\section*{Surface supersaturation under mixed transport and reaction control}

The supersaturation in the gas above a growing film differs from that at its surface, because a finite growth flux needs a concentration difference to carry it. The following derivation relates the two supersaturations and obtains the growth rate for GaN grown from Ga vapour at fixed NH$_3$.

\subsection*{Premises and conventions}

Let $C$ be the number of Ga atoms per volume of gas. The subscripts b and s denote the bulk gas, at the outer edge of a boundary layer, and the gas at the film surface. The flux $J$ is positive toward the surface. The premises are:

\begin{enumerate}
\item The state is steady, and the boundary layer and surface share one temperature $T$.
\item Ga vapour is dilute and crosses a layer of thickness $\delta$ by diffusion, with constant diffusivity $D$. It does not react in the gas.
\item Ga is exchanged at the surface through the net reaction
\begin{equation}
\mathrm{Ga(g)+NH_3(g)\rightleftharpoons GaN(s)+\tfrac32 H_2(g)} .
\end{equation}
\item The partial pressures of NH$_3$ and H$_2$ are fixed and equal on both sides of the layer. All gases are ideal.
\item The forward surface flux is proportional to $C_s$. The reverse flux does not depend on $C_s$.
\item The film contains $N$ Ga atoms per volume, with $N\gg C_s$, so the vapour displaced by the advancing surface is left out of the balance.
\end{enumerate}

\subsection*{Step 1: the equilibrium concentration}

Write $\hat p_i=p_i/p^\circ$ for a partial pressure divided by the standard pressure, and let $K$ be the equilibrium constant of the net reaction. The activity of solid GaN is 1, so equilibrium requires
\begin{equation}
K=\frac{\hat p_{\mathrm{H_2}}^{3/2}}{\hat p_{\mathrm{Ga,eq}}\,\hat p_{\mathrm{NH_3}}} .
\end{equation}
Solving for the Ga pressure and applying the ideal-gas law $C=p/(k_BT)$ gives
\begin{equation}
C_{\mathrm{eq}}=\frac{p^\circ}{k_BT}\,
\frac{\hat p_{\mathrm{H_2}}^{3/2}}{K\,\hat p_{\mathrm{NH_3}}} .
\end{equation}
Thus $C_{\mathrm{eq}}$ is a constant at fixed $T$, NH$_3$ pressure and H$_2$ pressure. Define the supersaturation ratios
\begin{equation}
S_b=\frac{C_b}{C_{\mathrm{eq}}},\qquad S_s=\frac{C_s}{C_{\mathrm{eq}}} .
\end{equation}
Equilibrium corresponds to $S=1$, so the excess $S-1$ measures the departure from it.

The free energy released per GaN formula unit is $k_BT\ln(K/Q)$, where $Q=\hat p_{\mathrm{H_2}}^{3/2}/(\hat p_{\mathrm{Ga}}\hat p_{\mathrm{NH_3}})$. Since $K$ is the value of $Q$ at $\hat p_{\mathrm{Ga,eq}}$, with the other pressures unchanged,
\begin{equation}
\Delta\mu=k_BT\ln\frac{\hat p_{\mathrm{Ga}}}{\hat p_{\mathrm{Ga,eq}}}=k_BT\ln S .
\end{equation}

\subsection*{Step 2: the surface flux}

By premise 5, the forward flux is $k_sC_s$. The coefficient $k_s$, with the dimension of velocity, includes the effect of the fixed NH$_3$ pressure. With $r$ for the reverse flux,
\begin{equation}
J=k_sC_s-r .
\end{equation}
The net flux must vanish at equilibrium, where $C_s=C_{\mathrm{eq}}$. Hence $r=k_sC_{\mathrm{eq}}$, and
\begin{equation}
J=k_s(C_s-C_{\mathrm{eq}}) .
\end{equation}

\subsection*{Step 3: the transport flux}

Let $z$ be the distance from the surface into the gas. Diffusion toward the surface gives $J=D\,dC/dz$. In the steady state without gas-phase reaction, $J$ is independent of $z$. Integration from $z=0$ to $z=\delta$ therefore yields
\begin{equation}
J\delta=D(C_b-C_s).
\end{equation}
With the film coefficient $h=D/\delta$, this becomes
\begin{equation}
J=h(C_b-C_s) .
\end{equation}

\subsection*{Step 4: matching the fluxes}

Ga does not accumulate at the surface, so the flux arriving through the layer equals the net flux entering the film:
\begin{equation}
h(C_b-C_s)=k_s(C_s-C_{\mathrm{eq}}) .
\end{equation}
Write $C_b-C_s=(C_b-C_{\mathrm{eq}})-(C_s-C_{\mathrm{eq}})$ on the left and collect the terms in $C_s-C_{\mathrm{eq}}$:
\begin{equation}
h(C_b-C_{\mathrm{eq}})=(h+k_s)(C_s-C_{\mathrm{eq}}) .
\end{equation}
Division by $(h+k_s)C_{\mathrm{eq}}$ gives the surface supersaturation:
\begin{equation}
\boxed{\,S_s-1=\frac{S_b-1}{1+k_s/h}\,}
\end{equation}
The factor $1+k_s/h$ divides the excess $S_b-1$, not the ratio $S_b$. Solving for the ratio itself gives
\begin{equation}
S_s=\frac{hS_b+k_s}{h+k_s} ,
\end{equation}
a weighted mean of $S_b$ and 1. For positive $h$ and $k_s$, a supersaturated bulk gas therefore gives a supersaturated surface, with $1<S_s<S_b$.

\subsection*{Step 5: the growth rate}

Let $G$ be the film thickness added per time. A film of unit area takes up $NG$ Ga atoms per time, so $NG=J$ by premise 6. Inserting the surface excess into the surface flux gives
\begin{equation}
G=\frac{k_sC_{\mathrm{eq}}(S_s-1)}{N}
\end{equation}
and hence
\begin{equation}
\boxed{\,G=\frac{h k_s}{h+k_s}\,\frac{C_{\mathrm{eq}}(S_b-1)}{N}\,}
\end{equation}
Since $(h+k_s)/(hk_s)=1/h+1/k_s$, transport and reaction act as two resistances in series. The concentration difference $C_b-C_{\mathrm{eq}}$ drives the flux through both.

\subsection*{Step 6: limits and sensitivities}

If $k_s/h\to0$ at fixed $h$ and $S_b$, then $S_s\to S_b$. The surface sees the bulk supersaturation, and to leading order
\begin{equation}
G\simeq\frac{k_sC_{\mathrm{eq}}(S_b-1)}{N} .
\end{equation}
If $k_s/h\to\infty$ at fixed $h$ and $S_b$, then $S_s\to1$, while
\begin{equation}
G\to\frac{hC_{\mathrm{eq}}(S_b-1)}{N} .
\end{equation}
In this limit the surface approaches equilibrium while growth continues at a finite rate: the vanishing excess is multiplied by a growing $k_s$.

Between these limits, logarithmic derivatives show which coefficient controls the growth rate. For $S_b>1$ and fixed $C_{\mathrm{eq}}$, $S_b$ and $N$,
\begin{equation}
\frac{\partial\ln G}{\partial\ln h}=\frac{k_s}{h+k_s},\qquad
\frac{\partial\ln G}{\partial\ln k_s}=\frac{h}{h+k_s} .
\end{equation}
The two sensitivities add to 1. The first is also the share of the total concentration difference that falls across the boundary layer:
\begin{equation}
\frac{C_b-C_s}{C_b-C_{\mathrm{eq}}}=\frac{k_s}{h+k_s} .
\end{equation}
A small relative variation of $h$ across a wafer thus produces a relative thickness variation smaller by this factor, provided the other quantities are uniform.

\subsection*{Numerical illustration: a model GaN process}

Consider growth at 1300 K and a total pressure of 20000 Pa, with a bulk Ga partial pressure of 10 Pa. The model assumes an equilibrium Ga pressure of 2 Pa at the fixed NH$_3$ and H$_2$ pressures, a diffusivity $D$ of 10 cm$^2$\,s$^{-1}$, a layer thickness $\delta$ of 1 cm, a surface coefficient $k_s$ of 20 cm\,s$^{-1}$ and a film density $N$ of 4.4 × 10²² Ga atoms per cm$^3$. The results below belong to this model.

The ideal-gas law gives $C_{\mathrm{eq}}$ as 1.11 × 10¹⁴ cm$^{-3}$, and the pressure ratio gives $S_b$ as 5. The film coefficient $h=D/\delta$ is 10 cm\,s$^{-1}$, so $k_s/h$ is 2. The boxed results then give

\begin{center}
\begin{tabular}{ll}
Surface supersaturation $S_s$ & 2.33 \\
Surface excess $S_s-1$ & 1.33 \\
Ga flux $J$ & 2.97 × 10¹⁵ cm$^{-2}$\,s$^{-1}$ \\
Growth rate $G$ & 0.675 nm\,s$^{-1}$ \\
Sensitivity $\partial\ln G/\partial\ln h$ & 0.667
\end{tabular}
\end{center}

The free energy released per formula unit is 180 meV when evaluated with the bulk Ga pressure and 94.9 meV with the surface Ga pressure. The difference, 85.4 meV per Ga atom, is given up in diffusion across the layer.

Two premises can be checked with the same numbers. The ratio $C_b/N$ is 1.27 × 10⁻⁸, and $C_s/N$ is smaller still, as premise 6 requires. For each Ga atom consumed, the net reaction removes two gas molecules and returns $3/2$, so the net molecular flux toward the surface is $J/2$. This flow carries at most the fraction $x_b/2$ of the Ga flux, where $x_b$ is the bulk Ga mole fraction. Here that bound is 2.50 × 10⁻⁴, which supports the purely diffusive flux of premise 2.

At what surface coefficient does control of the growth rate pass from reaction to transport? The plot shows $G$ against $k_s$ with both limits of Step 6, for the model process at 1300 K with bulk and equilibrium Ga pressures of 10 Pa and 2 Pa, $h$ fixed at 10 cm\,s$^{-1}$ and $N$ at 4.4 × 10²² cm$^{-3}$. The limits cross at $k_s=h$, where the full result is half of either; it approaches the reaction limit at smaller $k_s$ and levels off toward the transport limit at larger $k_s$.

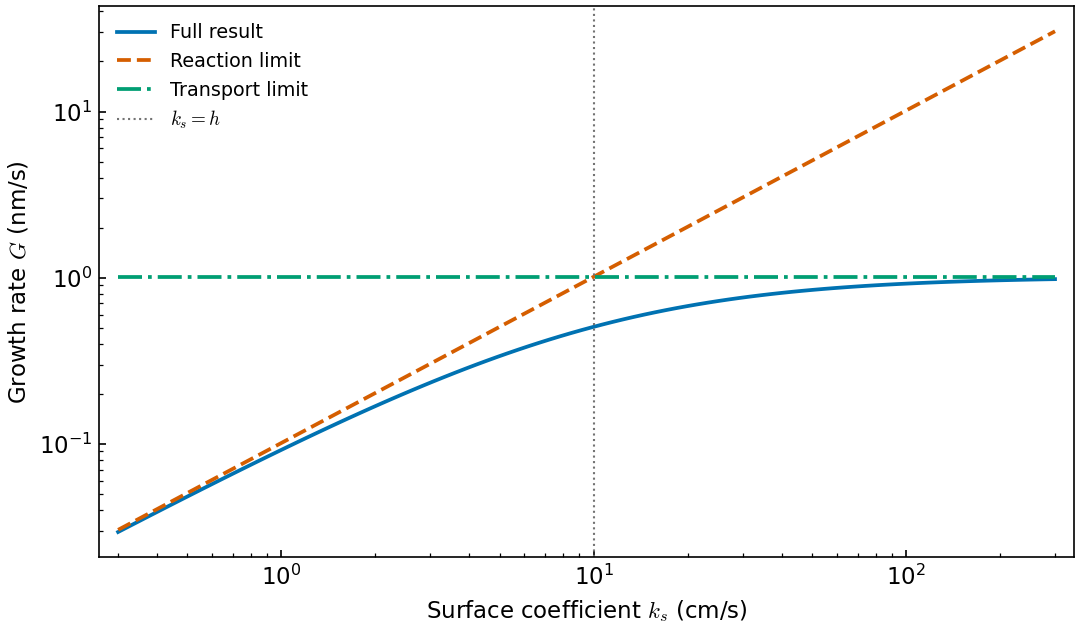

